Two researchers are testing whether a crystal at 4.02 GPa withstands a small shear. It is a model, not a real material: a static simple cubic lattice with pair forces. They describe the shear in three common strain measures, built from the stretch tensor $U$: $\ln U$, $U-1$ and $\eta=\tfrac12(U^2-1)$. Panel (b) doesn't say which curve belongs to which.

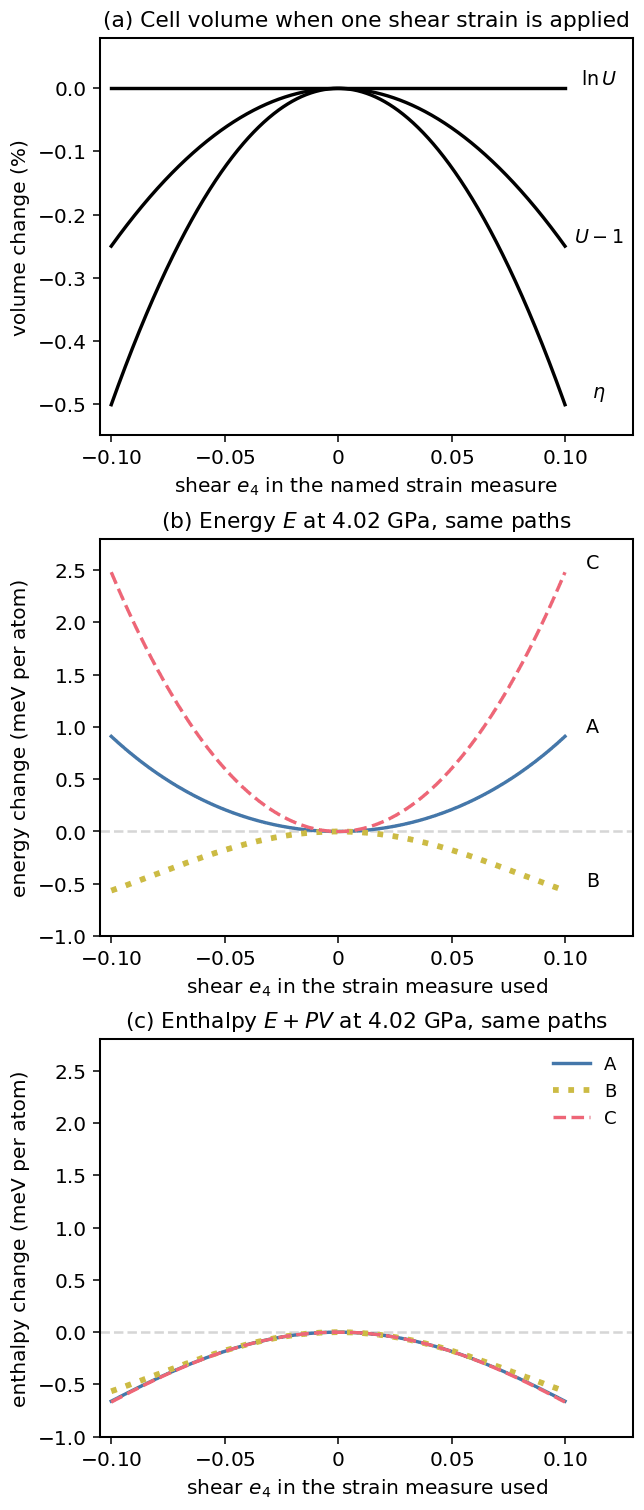

**Ines:** It's stable. In (b), A and C curve upwards, so shearing costs energy. B must be the faulty run.

**Tomas:** I'd say it's unstable, and B is the one I'd trust.

**Ines:** One curve against two?

**Tomas:** Follow each curve from (b) down to (c), where the pressure term $PV$ is added. A and C flip over. B doesn't move.

**Ines:** So on path B the volume never changes. That's the flat line in (a), $\ln U$.

**Tomas:** And the other two paths squeeze the cell while shearing it. Their rise in (b) includes the energy cost of compression, which the surroundings pay for at fixed pressure. Try C at $e_4=0.10$.

**Ines:** It drops the furthest, so I'd guess $\eta$, with a volume change of −0.50%. The cell holds one atom in 25.0 Å³, and 4.02 GPa is 0.0251 eV/Å³, so $PV$ is about 628 meV. Half a percent of that is 3.14 meV. Then $2.48-3.14=-0.66$ meV, which is where C ends in (c). That leaves A as $U-1$, with half the squeeze.

**Tomas:** So the upward curves were never evidence of shear stiffness.

**Ines:** But if (c) removes the dependence on strain measure, why does B still end slightly above the others?

**Tomas:** Because the same $e_4$ means a slightly different shape in each measure. At equilibrium the enthalpy has no slope, so relabelling the strain can't alter its curvature at zero, only higher-order terms. Near the centre the three curves merge, and they all bend down.

**Ines:** Then holding the volume fixed wouldn't save the crystal either. B already goes downhill without any volume change.